\section*{Premises and units}

I want the flux of a sticking species on the wall far down a cylindrical hole of diameter $d$. My premises are these.

\begin{itemize}
\item Flow is steady and free-molecular: molecules fly straight from wall to wall, without gas-phase collisions or reactions.
\item Molecules enter the mouth, $z=0$, with a cosine distribution and a uniform flux $F_0$.
\item Each wall impact leads to permanent sticking with constant probability $s$, where $0<s\le 1$. Otherwise the molecule leaves from the point of impact with a cosine distribution.
\item The film is thin enough to leave $d$ unchanged, and the hole is semi-infinite.
\end{itemize}

By $F(z)$ I mean the impinging flux, so the wall emits $(1-s)F$ and consumes $sF$. I measure depth as $u=z/d$ and write $f(u)=F/F_0$.

\section*{Wall-to-wall kernel}

A surface emitting a flux $E$ diffusely sends $E\cos\theta'/\pi$ per unit area and solid angle. Take two wall points with axial separation $xd$ and azimuthal separation $2\alpha$. Their distance satisfies $r^2=d^2(x^2+\sin^2\alpha)$, and both cosines equal $d\sin^2\alpha/r$. The emitting area element is $d^2\,d\alpha\,dx$, so summing around the ring gives
\begin{equation}
K(x)=\frac1\pi\int_0^\pi\frac{\sin^4\alpha}{(x^2+\sin^2\alpha)^2}\,d\alpha .
\label{ring}
\end{equation}
To evaluate it I use, for $a>0$ and with $t=\tan\alpha$,
\begin{equation}
J(a)=\frac1\pi\int_0^\pi\frac{d\alpha}{a+\sin^2\alpha}
=\frac1\pi\int_{-\infty}^{\infty}\frac{dt}{a+(a+1)t^2}=\frac1{\sqrt{a(a+1)}} .
\end{equation}
Writing $\sin^2\alpha=(a+\sin^2\alpha)-a$ turns the integral in \eqref{ring} into $1-2aJ(a)-a^2J'(a)$ at $a=x^2$. For $x\ge0$ this is
\begin{equation}
K(x)=1-\frac{x\,(x^2+\tfrac32)}{(1+x^2)^{3/2}},\qquad
K'(x)=-\frac{3}{2(1+x^2)^{5/2}},
\label{kernel}
\end{equation}
and $K(-x)=K(x)$. Since $K(\infty)=0$, integrating $-K'$ from $x$ to infinity gives a bound I need later:
\begin{equation}
0<K(x)\le\int_x^\infty\frac{3}{2t^5}\,dt=\frac{3}{8x^4}\qquad(x>0).
\label{kbound}
\end{equation}

\section*{Direct flux from the mouth}

I replace the outside by a fictitious continuation of the cylinder above $z=0$ whose wall emits $F_0$ diffusely. A ray reaching the real wall through the mouth, traced backwards, meets this fictitious wall; axial rays have measure zero. Radiance is conserved along a ray, so the mouth transmits radiance $F_0/\pi$ in every inward direction, which is the prescribed inflow. The direct flux in units of $F_0$ is therefore
\begin{equation}
g(u)=\int_u^\infty K(x)\,dx=\frac{u^2+\frac12}{\sqrt{1+u^2}}-u .
\label{direct}
\end{equation}
Differentiation returns $-K$, and the right side vanishes at infinity. Multiplying and dividing by the conjugate sum gives
\begin{equation}
g(u)=\frac{1}{4\sqrt{1+u^2}\,\bigl(u^2+\frac12+u\sqrt{1+u^2}\bigr)},
\qquad g(u)<\frac1{8u^3},\qquad \lim_{u\to\infty}u^3g(u)=\frac18 .
\label{gtail}
\end{equation}
Also $g(0)=\frac12$, so $K$ integrates to 1 over the whole line.

\section*{Balance equation}

Direct and re-emitted molecules together give
\begin{equation}
f(u)=g(u)+(1-s)(Tf)(u),\qquad (Tf)(u)=\int_0^\infty K(u-v)f(v)\,dv .
\label{balance}
\end{equation}
$T$ preserves positivity and does not raise the maximum norm. With $1-s<1$ the iteration $f_0=0$, $f_{n+1}=g+(1-s)Tf_n$ thus converges to the unique bounded solution, and $f\ge g$.

\section*{An upper bound of the right order}

Before taking a limit I must know that $u^3f$ stays bounded. I try $w(u)=(a+u)^{-3}$ with $a>0$, put $b=a+u$, and split
\begin{equation}
\frac{(Tw)(u)}{w(u)}=\int_0^\infty K(u-v)\left(\frac{a+u}{a+v}\right)^3dv
\end{equation}
into three parts.

\begin{itemize}
\item For $v\ge u$ the cubed ratio is at most 1, so this part is at most $\frac12$.
\item For $v<u$ and $y=u-v\le b/2$, the ratio $b/(b-y)$ is at most 2 and at most $1+2y/a$. This part is at most
\begin{equation}
q(a)=\int_0^\infty K(y)\min\{8,(1+2y/a)^3\}\,dy ,
\end{equation}
which tends to $\frac12$ as $a\to\infty$ by dominated convergence.
\item For $y>b/2$, \eqref{kbound} gives $K(y)\le 6/b^4$. This part is at most $(6/b)\int_0^\infty(a+v)^{-3}dv=3/(a^2b)\le3/a^3$.
\end{itemize}

The three bounds sum to a number that tends to 1 as $a\to\infty$, uniformly in $u$. I can therefore fix $a$ so that $(1-s)Tw\le(1-s/2)w$. By \eqref{gtail} and $g\le\frac12$, $g/w$ is bounded, so some constant $C$ satisfies $g\le C(s/2)w$. Then
\begin{equation}
g+(1-s)T(Cw)\le Cw .
\end{equation}
Since $T$ preserves order, every iterate $f_n$ stays below $Cw$, and so does $f$:
\begin{equation}
f(u)\le\frac{C}{(a+u)^3}.
\label{upper}
\end{equation}
In particular $f$ is integrable and $h(u)=u^3f(u)$ is bounded by $C$.

\section*{The coefficient}

I multiply \eqref{balance} by $u^3$ and split the re-emission at $v=u/2$. The upper half of the path contributes
\begin{equation}
u^3\int_0^{u/2}K(u-v)f(v)\,dv\le\frac6u\int_0^\infty f(v)\,dv\to0 .
\label{near}
\end{equation}
With $v=u+x$, the rest is
\begin{equation}
\int_{-u/2}^{\infty}K(x)\left(\frac{u}{u+x}\right)^3h(u+x)\,dx .
\end{equation}
The cubed factor is at most 8 and tends to 1 at fixed $x$, so $8CK$ dominates the integrand. Let $L$ and $\ell$ be the upper and lower limits of $h$ as $u\to\infty$. Fatou's lemma and its reverse form, with $\int K=1$, give
\begin{equation}
L\le\frac18+(1-s)L,\qquad \ell\ge\frac18+(1-s)\ell .
\end{equation}
Hence $L\le1/(8s)\le\ell$. As $\ell\le L$, the limit exists, and
\begin{equation}
\boxed{\;\frac{F(z)}{F_0}\sim\frac{1}{8s}\left(\frac dz\right)^3\qquad(z/d\to\infty)\;}
\label{result}
\end{equation}

\section*{What carries the tail}

From \eqref{gtail} and \eqref{result}, $g/f\to s$: deep down, a share $s$ of the impinging flux comes straight from the mouth. The remaining share $1-s$ is re-emitted, and by \eqref{near} the part of it that starts above half the depth vanishes in the limit. Direct flights seed the tail, and local re-emission multiplies it by $1/s$.

A diffusion closure loses this term. For $s<1$, I drop $g$, ignore the mouth, and expand $f$ to second order under the integral. Integration by parts gives $\int x^2K\,dx=4\int_0^\infty ug\,du=\frac23$, so
\begin{equation}
sf=\frac{1-s}{3}f'',\qquad f\propto e^{-\kappa u},\qquad \kappa=\sqrt{\frac{3s}{1-s}} .
\end{equation}
This exponential divided by $u^{-3}$ tends to zero. The full solution obeys $f\ge g$, so $e^{\lambda u}f\to\infty$ for every $\lambda>0$, and no exponential bound can hold.

\section*{Illustration: an SiO$_2$ intermediate in a through-silicon via}

I take a model intermediate with an assumed sticking probability $s=$ 0.3, in a via of diameter 2 µm, and ask for the flux at a depth of 40 µm. The via is continued without a bottom, as in the premises. Here $z/d=$ 20, and \eqref{result} gives
\[
\frac{F}{F_0}\approx\frac{1}{8s}\left(\frac dz\right)^3 ,
\]
which is 5.21 × 10⁻⁵.

To see what the leading term leaves out at this depth, I solve \eqref{balance} numerically. With $U$ the value of $z/d$ above and $N=$ 120, I use $N$ cells with edges $(1+U)^{2j/(N+1)}-1$, $j=0,\dots,N$. I hold $f$ constant in each cell, integrate $K$ over the cells in closed form, impose the equation at the points with $j+\frac12$ in place of $j$, and set $f=0$ beyond the last edge. This gives $F/F_0=$ 5.8 × 10⁻⁵, which is 1.1 times the leading term. At $z/d=$ 94 the same solution gives a ratio of 1.01, closer to 1.

How far down must one go before the inverse-cube law describes the flux? For $s=$ 0.3, I plot the numerical solution against $z/d$, together with the leading term and the direct flux $g$. Near the mouth the leading term is far too large, but deep down the points settle onto its line, which runs parallel to the direct flux and above it by a factor approaching $1/s$.

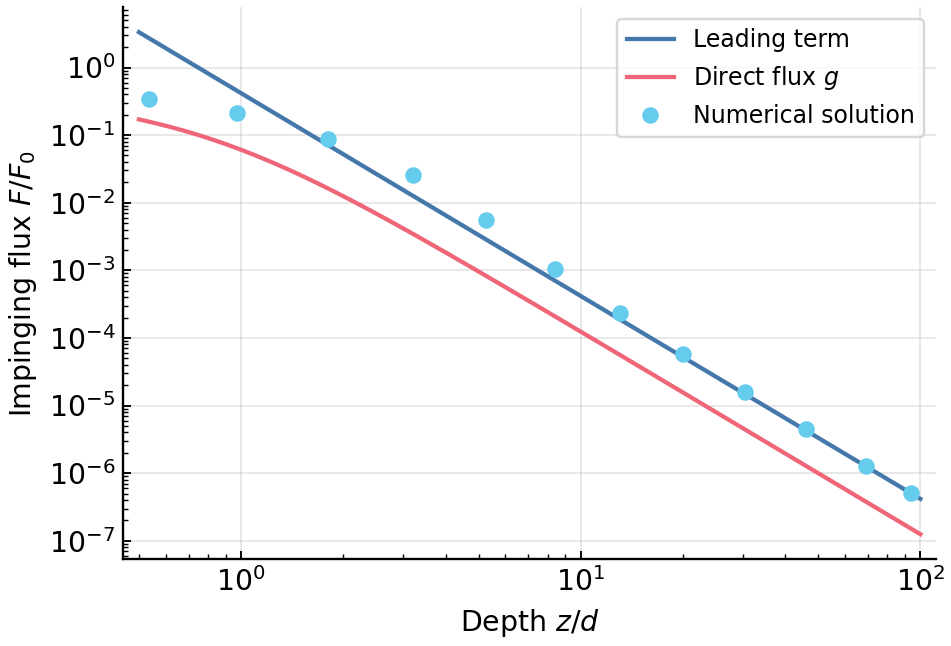

If growth is proportional to $sF$ with the same $s$ on the outer surface, where the flux is $F_0$, then 20 nm of oxide outside corresponds to an average of 0.0012 nm at this depth, using the numerical flux.